LIGHT-INDUCED DIRAC GAP AND HALL EFFECT IN A GRAPHENE-TYPE CHANNEL

STATEMENT

A two-dimensional honeycomb channel with Dirac velocity v is driven by circularly polarised light of angular frequency ω and rotating field strength E0. Let A0 = E0/ω, g = e v A0 and W = √[(ħω)² + 4g²].

(a) Within the Dirac Hamiltonian, the two quasienergies at each Dirac point are ±Δ/2, with

Δ = √[(ħω)² + 4(e v A0)²] − ħω.

For g ≪ ħω this tends to 2(e v A0)²/(ħω).

(b) The mass, meaning the coefficient of σz in the sublattice basis, is

m_τ = −ητ Δ/2,

where τ = +1 at K, τ = −1 at K′, and η = ±1 is the helicity. The two valleys have masses of opposite sign, which is the Haldane type.

(c) In the off-resonant limit (ħω above the full bandwidth, weak drive) the lower band has Chern number C = −η. If this band is filled, the upper band is empty and spin is twofold degenerate, the Hall conductivity is

σxy = 2η e²/h.

CONVENTIONS

The electron charge is −e with e > 0. The vector potential is A(t) = A0(cos ωt, η sin ωt), and E = −dA/dt. The period is T = 2π/ω.

A Floquet solution is ψ(t) = exp(−iεt/ħ)u(t) with u(t+T) = u(t). The quasienergy ε is defined modulo ħω, and the representatives that tend to zero with g are used. They lie inside the zone −ħω/2 < ε < ħω/2 if Δ < ħω, that is, if g < (√3/2)ħω.

The lattice has one orbital per site, nearest-neighbour hopping −J with J > 0, and bond length a. The bonds from A to B are

δ1 = a(0, 1), δ2 = a(√3/2, −1/2), δ3 = a(−√3/2, −1/2).

With the Peierls substitution the off-diagonal element is

H_AB(k,t) = −J Σ_j exp[i(k + eA(t)/ħ)·δ_j].

Without light it is −J f(k), where f(k) = Σ_j exp(ik·δ_j). The Dirac points are K_τ = τ(4π/(3√3 a), 0). Setting k = K_τ + q and expanding to first order gives −J f = (3Ja/2)(τqx − iqy). Hence

H_τ(q) = ħv(τqx σx + qy σy), v = 3Ja/(2ħ).

In the Dirac Hamiltonian, light replaces ħq by ħq + eA(t).

For a band state |u⟩ the Berry curvature is Ω = i(⟨∂x u|∂y u⟩ − ⟨∂y u|∂x u⟩), with derivatives taken along kx and ky, and C = (1/2π)∫Ω d²k over the Brillouin zone. The Hall conductivity is defined by jx = σxy Ey.

NUMERICAL EXAMPLE

Take a model channel with assumed hopping J = 0.2 eV and assumed bond length a = 0.3 nm. Let the photon energy be 2 eV and the field E0 = 1 V/nm. The bandwidth 6J = 1.20 eV lies below ħω. Then v = 1.37 × 10⁵ m/s and g = 45 meV. The full formula gives Δ = 2.0240 meV, and the weak-drive form gives 2.0250 meV. These values belong to the model.

DERIVATION I: ROTATING FRAME AND BERRY FLUX

Step 1. Solve the Dirac point in time.

At q = 0, with s = ητ,

H(t) = τg(cos ωt σx + s sin ωt σy).

Let R(t) = exp(−isωtσz/2). Since R σx R† = cos ωt σx + s sin ωt σy, the Hamiltonian is H = τg R σx R†. Insert ψ = Rχ into the Schrödinger equation. The derivative of R contributes (sħω/2)σz, which moves to the other side:

iħ dχ/dt = [τg σx − (sħω/2)σz] χ.

The bracket is constant in time. Its square is g² + (ħω/2)², so its eigenvalues are ±W/2.

After one period R(T) = −1. This sign shifts the quasienergies by ħω/2 modulo ħω. The representatives that vanish with g are therefore

ε± = ±(W − ħω)/2 = ±Δ/2.

This proves (a). Expanding the root for small g gives W = ħω + 2g²/(ħω) + …, and hence the weak-drive form.

The full gap Δ lies below its weak-drive form 2g²/(ħω) at every nonzero drive, and the two separate as g/(ħω) grows. Both are plotted at the Dirac point, q = 0, in units of ħω, so that g/(ħω) is the only parameter. At g = ħω/2 the weak-drive form gives ħω/2, while the full formula gives 0.414 ħω.

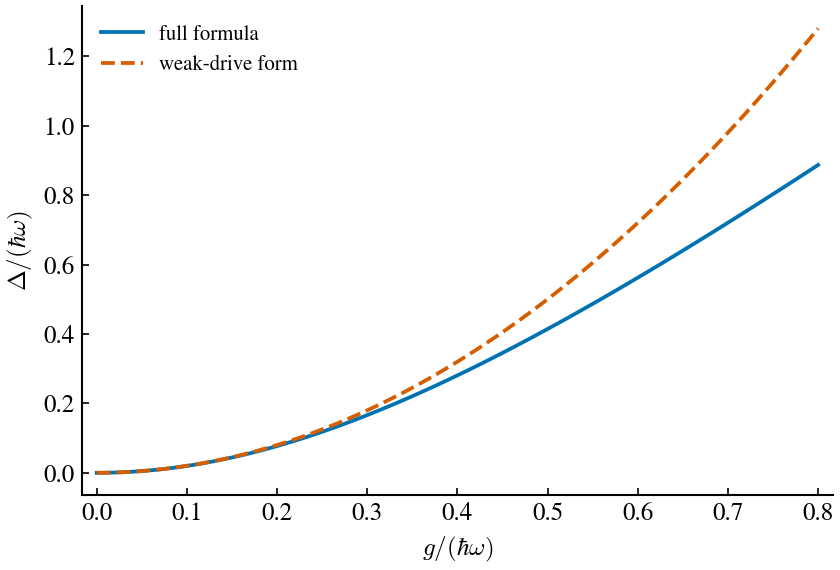

Step 2. Find the sign of the mass.

Take s = +1 and define θ by cos θ = ħω/W and sin θ = 2g/W. The periodic modes, written as (A, B), are

u−(t) = (cos(θ/2), −τ e^{iωt} sin(θ/2)), with ε = −Δ/2,

u+(t) = (τ e^{−iωt} sin(θ/2), cos(θ/2)), with ε = +Δ/2.

As g → 0, u− becomes the A state and u+ the B state. The mass is thus −Δ/2. For s = −1, exchanging A and B restores the s = +1 drive and reverses σz, so the mass is +Δ/2. Both cases are m_τ = −ητΔ/2, which proves (b).

Step 3. Restore a small momentum.

For s = +1, first-order perturbation theory in q requires the time average of ħv(τqx σx + qy σy) between the modes. The diagonal averages vanish because they carry e^{±iωt}. The element between u− and u+ is

ħv[cos²(θ/2)(τqx − iqy) − e^{−2iωt} sin²(θ/2)(τqx + iqy)].

The second term averages to zero. Exchanging A and B handles s = −1 as before. In both cases

H_eff,τ(q) = ħv′(τqx σx + qy σy) + m_τσz, v′ = v(1 + ħω/W)/2.

The light has opened a massive Dirac cone and reduced its velocity.

Step 4. Integrate the Berry curvature.

Let P be the projector on the lower band. In terms of P the curvature is Ω = i Tr(P[∂xP, ∂yP]). For H_eff,τ it becomes

Ω = τ m_τ(ħv′)² / {2[(ħv′q)² + m_τ²]^{3/2}}.

Its integral over the q plane is πτ sgn(m_τ) = −πη. Each valley therefore contributes −η/2 to C.

To obtain C for the full zone, let ħω > 6J. Without light the bands lie between −3J and 3J, so they don't meet their copies shifted by ħω. They touch one another at K and K′ alone. Both separations persist for sufficiently weak light outside small discs around K and K′.

Inside the discs the Dirac result applies. The lattice terms of order A0² in the Peierls factor do not alter the mass at that order: their time average is the same for all three bonds and multiplies f(K_τ) = 0.

Let A0 → 0 at fixed disc radius, and then let the radius tend to zero. Outside the discs the Hamiltonian tends to one with no σz term, whose curvature is zero. The two discs give −η/2 each. Since C is an integer and the gap is open at each sufficiently small nonzero A0,

C = −η.

Step 5. Obtain the Hall current.

Apply a weak static field Ey to the effective Hamiltonian. Then ħ dky/dt = −eEy. The density matrix of the filled band is P + ρ1, where to first order

[H_eff, ρ1] = iħ dP/dt.

For a two-band Hamiltonian with eigenvalues ±r, the double commutator of H_eff with an interband operator is 4r² times that operator. Hence ρ1 = iħ[H_eff, dP/dt]/(4r²). The mean velocity from this correction is

Tr(ρ1 ∂xH_eff)/ħ = −(dky/dt)Ω = (e/ħ)Ey Ω.

Multiplication by −e and integration with d²k/(2π)² gives jx = −(e²/h)C Ey per spin. The ordinary band velocity integrates to zero over the filled zone. With C = −η and two spins, σxy = 2ηe²/h. This proves (c).

DERIVATION II: PHOTON SIDEBANDS AND A LATTICE WINDING COUNT

Step 1. Write the problem in frequency space.

Let H(t) = Σ_n H_n e^{−inωt} and u(t) = Σ_n φ_n e^{−inωt}. Matching equal frequencies gives

(ε + nħω)φ_n = Σ_m H_{n−m}φ_m.

At a Dirac point with s = +1, the nonzero components are H_1 = τg|A⟩⟨B| and H_{−1} = τg|B⟩⟨A|. Let a_n and b_n be the A and B amplitudes of φ_n. The amplitude a_0 couples to b_{−1} and to no other:

ε a_0 = τg b_{−1},

(ε − ħω)b_{−1} = τg a_0.

Eliminating b_{−1} gives ε(ε − ħω) = g². The root that vanishes with g is ε = (ħω − W)/2 = −Δ/2.

Likewise b_0 couples to a_1 alone:

ε b_0 = τg a_1,

(ε + ħω)a_1 = τg b_0.

This gives ε(ε + ħω) = g² and the root ε = (W − ħω)/2 = +Δ/2. The difference of the two roots is Δ, in agreement with (a). The A level moves down and the B level up, so the mass is −Δ/2. For s = −1 the labels A and B exchange roles and the mass changes sign. This is (b), and no sideband has been truncated.

Step 2. Eliminate one photon on the lattice.

Let z = eA0a/ħ be small, and let φ_j be the polar angle of δ_j: 90°, −30° and 210° for j = 1, 2, 3. Then eA·δ_j/ħ = z cos(ωt − ηφ_j). To first order in z, the AB elements of H_1 and H_{−1} are

α = −(iJz/2) Σ_j exp[i(k·δ_j + ηφ_j)],

β = −(iJz/2) Σ_j exp[i(k·δ_j − ηφ_j)].

Hermiticity of H(t) fixes the BA elements as β* in H_1 and α* in H_{−1}.

For J ≪ ħω, the sideband equations give φ_1 = H_1φ_0/(ħω) and φ_{−1} = −H_{−1}φ_0/(ħω) to leading order. Substitution into the equation for φ_0 yields

H_eff = H_0 + [H_{−1}, H_1]/(ħω).

The commutator equals (|β|² − |α|²)σz. In this difference the cosines of each pair of bonds combine into products of sines. With the second-neighbour vectors

c1 = δ3 − δ1, c2 = δ2 − δ3, c3 = δ1 − δ2,

each pair has a bond-angle difference of 120° modulo 360°. The σz coefficient is therefore

d_z(k) = η[√3 J²z²/(2ħω)] Σ_l sin(k·c_l).

In real space this is an imaginary hopping between second neighbours, with opposite signs on A and B. It is the Haldane term with a phase of magnitude 90°.

At K_τ the sum of sines is −(3√3/2)τ, so

d_z(K_τ) = −ητ(9/4)J²z²/(ħω) = −ητ g²/(ħω).

The last equality uses g = (3/2)Jz. Twice the magnitude of d_z is 2g²/(ħω), the weak-drive gap of (a).

Step 3. Count the winding over the zone.

Write H_eff = d·σ and n = d/|d|. To order z², the time average multiplies J by 1 − z²/4 on each bond. The transverse part of d therefore vanishes where f(k) = 0. Three unit phase factors add to zero if and only if they are 120° apart. The two possible orderings give K and K′.

The lower-band curvature is Ω = ½ n·(∂x n × ∂y n), so

C = (1/4π)∫ n·(∂x n × ∂y n) d²k.

Multiplying f by exp(−ik·δ1), which is a rotation about z, makes d periodic. The rotation changes the Berry connection by a periodic function plus at most a constant, and thus leaves C unchanged. C is then the degree of the map from the zone to the unit sphere. It can be counted at the north pole, where dx = dy = 0 and dz > 0.

Since d_z(K_τ) has the sign of −ητ, the north pole is reached at one point, the valley τ = −η. Near that point (dx, dy) is proportional to (τqx, qy), whose Jacobian has the sign of τ. The rotation preserves this sign. The point counts as τ = −η, and therefore

C = −η.

Step 4. Convert the winding into conductivity.

The Thouless–Kohmoto–Nightingale–den Nijs theorem assigns −Ce²/h per spin to a filled, isolated band, with the signs of charge and curvature stated above. Two spins give σxy = 2ηe²/h, in agreement with (c).

WHAT EACH ROUTE ASSUMES

Both routes assume independent electrons, a spatially uniform classical field, perfect circular polarisation and equal energies on the A and B sites. The quantised Hall value also assumes a filled lower band, an empty upper band and a static response governed by H_eff. These occupations are premises; neither route derives them from relaxation.

Derivation I uses the linear Dirac Hamiltonian for the closed gap formula and first order in q for the massive cone. Its Chern number requires ħω > 6J and sufficiently weak light. It does not expand in J/(ħω).

Derivation II uses the same linear Hamiltonian for the closed gap formula, but solves it through coupled harmonics. Its lattice part assumes J ≪ ħω and z ≪ 1, and keeps the leading photon-exchange term. It obtains the mass throughout the zone and counts C without integrating the curvature of a Dirac cone.